Student: If I cut the cluster operator off at double excitations, I throw away part of the wavefunction. Why should the energy of two distant molecules still be the sum of their separate energies?

Lecturer: That additivity is called size consistency. We will derive it together with multiplicative separability, the factorisation of the wavefunction, from three premises.

First, a finite orthonormal set of spin orbitals splits into two disjoint sets, localised on fragments A and B, and

H = H_A + H_B.   (1)

Each term of H_X, for X = A or B, contains operators of fragment X alone, with equally many creators and annihilators. This is what "distant" means here: interaction and electron hopping between the fragments are set to zero.

Second, the reference determinant is a product,

Φ = C_A C_B |vac⟩,   (2)

where |vac⟩ is the vacuum and C_X is the string of creators for the occupied orbitals of X. The isolated fragment has the reference Φ_X = C_X|vac⟩.

Third, the same excitation ranks are retained for A, for B and for the whole, and the coupled cluster (CC) equations of each fragment have a solution.

Student: Write down those equations, so that I can see what is truncated.

Lecturer: An excitation operator τ_μ of rank k moves k electrons from occupied to virtual orbitals. The determinants Φ_μ = τ_μΦ of all ranks, together with Φ, form an orthonormal basis at fixed electron number. We set

Ψ = exp(T)Φ,   T = Σ_μ t_μ τ_μ,   H̄ = exp(−T) H exp(T),

with the sum running over the retained ranks. Retaining doubles alone defines CCD. The amplitudes t_μ and the energy follow from

⟨Φ_μ|H̄|Φ⟩ = 0 for each retained μ,   E = ⟨Φ|H̄|Φ⟩.   (3)

The truncation acts on T and on the list of projections. The exponential series keeps all its terms. Now let T_A and T_B solve (3) for the isolated fragments, with energies E_A and E_B, and try

T = T_A + T_B.   (4)

Student: You are about to split the exponential. But fermion operators on different orbitals anticommute, however far apart the orbitals are.

Lecturer: Individual ones do. Each term of T_A or H_A has an even number of factors, so moving an operator of B through it gives an even number of sign changes. The same holds with A and B exchanged. Hence

[T_A, T_B] = [T_A, H_B] = [T_B, H_A] = 0.   (5)

The binomial theorem applies to commuting operators, and therefore

exp(T_A + T_B) = Σ_p Σ_q (T_A)^p (T_B)^q/(p! q!) = exp(T_A) exp(T_B).   (6)

Student: That factorises an operator. I asked about the state.

Lecturer: An even operator of B commutes with C_A and so acts directly on Φ_B. For an operator of A, multiply it into C_A and move the annihilators to the right. Terms that still end in an annihilator vanish, because it passes through the creators of B, up to a sign, and meets the vacuum. So each operator acts on its own factor as if the other fragment were absent.

Write the isolated CC state as exp(T_X)Φ_X = W_X|vac⟩, with W_X a polynomial in the creators of X. Equations (2) and (6) give

Ψ = W_A W_B |vac⟩.   (7)

This is multiplicative separability. The product is antisymmetric in all electrons because the creators anticommute.

Student: So far (4) is a guess. The combined system has extra equations, for excitations that involve both fragments or carry an electron across. You set their amplitudes to zero without asking them.

Lecturer: Then we test every equation. By (5), exp(T_B) commutes with H_A and with exp(T_A), so it cancels against exp(−T_B) when we transform H_A. Likewise exp(T_A) cancels when we transform H_B. This leaves

H̄ = H̄_A + H̄_B,   H̄_X = exp(−T_X) H_X exp(T_X).   (8)

Since H̄_X conserves the electron number of X, we can expand in the determinants of the isolated fragment:

H̄_X Φ_X = E_X Φ_X + Σ_(μ in X) r_μ τ_μ Φ_X.

Here the sum covers all ranks, and the fragment equations say that r_μ = 0 for the retained ones. Each operator acts on its own factor, so

H̄Φ = (E_A + E_B)Φ + Σ_(μ in A) r_μ Φ_μ + Σ_(μ in B) r_μ Φ_μ.   (9)

Project this on a retained determinant. If the excitation lies within A or within B, the result is its r_μ, which is zero. If it involves orbitals of both fragments, electron transfer included, the determinant is orthogonal to every term of (9), and the result is again zero. Thus (4) solves all the amplitude equations. Projection on Φ gives

E = E_A + E_B.   (10)

Adding one fragment at a time extends (7) and (10) to any number of fragments.

Student: The equations are nonlinear. They could have other solutions.

Lecturer: The theorem says that each pair of fragment solutions generates a solution of the whole with additive energy. Size consistency is a statement about that solution, so we must choose the same branch for a fragment alone and in company.

Student: And if I prefer orbitals spread over both fragments?

Lecturer: A unitary rotation among the occupied orbitals changes Φ by a phase. Together with a rotation among the virtual orbitals, it turns each τ_μ into a combination of excitations of the same rank. The allowed operators T and the space of projections stay the same, and so does E. It is therefore enough that such rotations can bring your orbitals to the localised form of the premises.

Student: I still suspect that a linear expansion would do as well. Show me the difference for n distant H₂ molecules.

Lecturer: Give each of the n identical molecules two real spatial orbitals, g and u, even and odd under inversion through its centre. Its reference |0⟩ has both electrons in g. Its one double excitation, |2⟩ = τ|0⟩, has both in u. Single excitations are odd, so the Hamiltonian does not couple them to these two even states. With energies measured from the reference energy, in the basis |0⟩, |2⟩ and with matrices listed by rows,

h = [[0, K], [K, 2D]],   τ = [[0, 0], [1, 0]].

The coupling K > 0 is the exchange integral between g and u. The difference of the diagonal energies is written 2D, and we take D > 0. The correlation energy E_c is the total energy minus the reference energy.

Because τ² = 0, we have exp(±tτ) = 1 ± tτ, and multiplication gives

(1 − tτ) h (1 + tτ) = [[Kt, K], [K + 2Dt − Kt², 2D − Kt]].

By (3), the first column contains the correlation energy ε = Kt of one molecule and its amplitude equation,

K + 2Dt − Kt² = 0.   (11)

The roots are t = [D ± √(D² + K²)]/K. We choose the minus sign, which has the lower energy and tends to zero with K. The theorem then gives, with τ_i acting on molecule i,

Ψ = Π_i (1 + tτ_i) Φ,   E_c(CCD) = n[D − √(D² + K²)].   (12)

Student: Now the linear expansion, with the same doubles.

Lecturer: That is configuration interaction with doubles, CID: we diagonalise H in the space of Φ and all its double excitations. The Hamiltonian conserves the electron number and the parity of each molecule. Doubles involving more than one molecule change at least one of these, so they decouple from the block containing Φ. In that block write Ψ = Φ + Σ_i c_i τ_iΦ. No term of H acts on two molecules, so τ_iΦ and τ_jΦ are uncoupled for i ≠ j. The eigenvalue equations are

K Σ_i c_i = E_c,   K + 2D c_i = E_c c_i.   (13)

The second makes all coefficients equal to K/(E_c − 2D). Inserting this in the first gives E_c(E_c − 2D) = nK², whose lower root is

E_c(CID) = D − √(D² + nK²).   (14)

Student: That agrees with (12) for one molecule. How different can it be for more?

Lecturer: The function f(x) = √(D² + x) − D is strictly concave and has f(0) = 0. Hence f(nK²) < n f(K²) for n > 1, and the CID energy lies above the CCD energy. Moreover,

E_c(CID)/√n = D/√n − √(D²/n + K²) → −K as n → ∞.

The CID correlation energy per molecule therefore tends to zero, while that of CCD stays at ε.

Student: You never minimised the CC energy. Perhaps it is too low, and CID is right.

Lecturer: By (11), h(|0⟩ + t|2⟩) = Kt(|0⟩ + t|2⟩). Each factor in (12) is thus the lower eigenvector of its own h, and the product is an eigenvector of the full model Hamiltonian. Its energy is the lowest in the space of the 2ⁿ determinants with each molecule in |0⟩ or |2⟩.

Student: Then which term has CID lost?

Lecturer: The product contains the quadruple excitations τ_iτ_jΦ with coefficient t². For a given i there are n − 1 of them, each coupled to τ_iΦ by K. Projecting the Schrödinger equation on τ_iΦ gives

K + 2Dt + (n − 1)Kt² = E_c t = nKt².

The terms proportional to n cancel, and (11) remains. The second equation in (13) lacks the term (n − 1)Kt², so its coefficients depend on how many distant molecules are present.

We can also measure how much of the product fits into the CID space. Its squared norm is (1 + t²)ⁿ, of which the reference and the doubles contribute 1 + nt². The fraction is

w = (1 + nt²)/(1 + t²)ⁿ.   (15)

Student: Put in numbers.

Lecturer: Take the assumed model parameters D = 20 eV and K = 5 eV, so the results belong to this two-level model of H₂. Then t = −0.123 and ε = −0.6155 eV. Equations (12), (14) and (15) give:

n = 2: E_c(CCD) = -1.231 eV, E_c(CID) = -1.213 eV, w = 0.9998

n = 10: E_c(CCD) = -6.155 eV, E_c(CID) = -5.495 eV, w = 0.9907

n = 100: E_c(CCD) = -61.55 eV, E_c(CID) = -33.85 eV, w = 0.5590

CID recovers 98.5% of the model's correlation energy for 2 molecules, 89.3% for 10 and 55.0% for 100. CCD gives −0.6155 eV per molecule at every n.

Equations (12) and (14), divided by n, give the correlation energy per molecule, plotted here for D = 20 eV and K = 5 eV. The two methods agree for one molecule, but CCD stays at ε as distant molecules are added, while CID rises towards zero. The vertical line marks n = D²/K² = 16, where the two terms under the root in (14) are equal; far beyond it the CID curve approaches −K/√n.

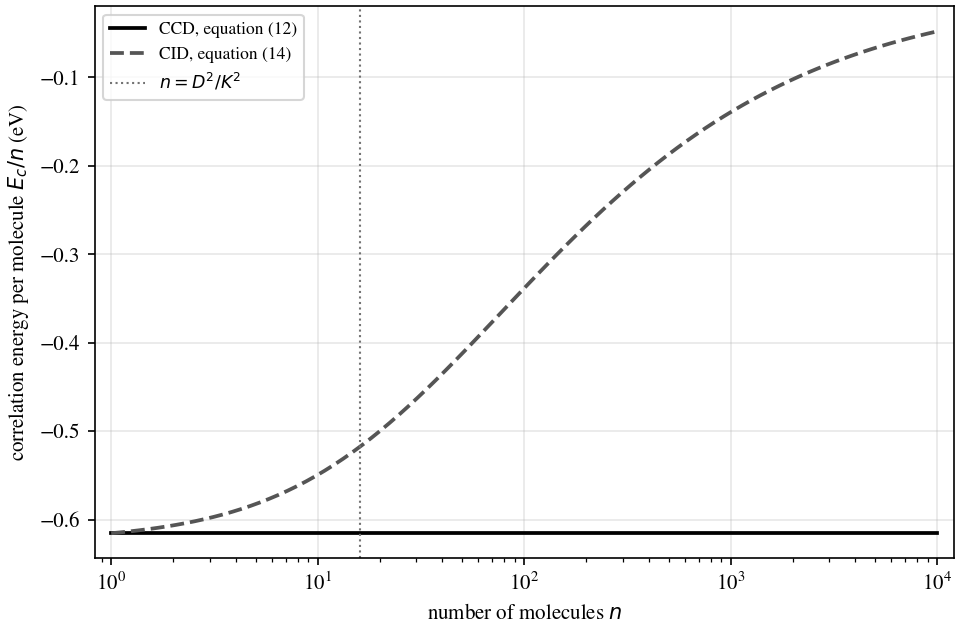

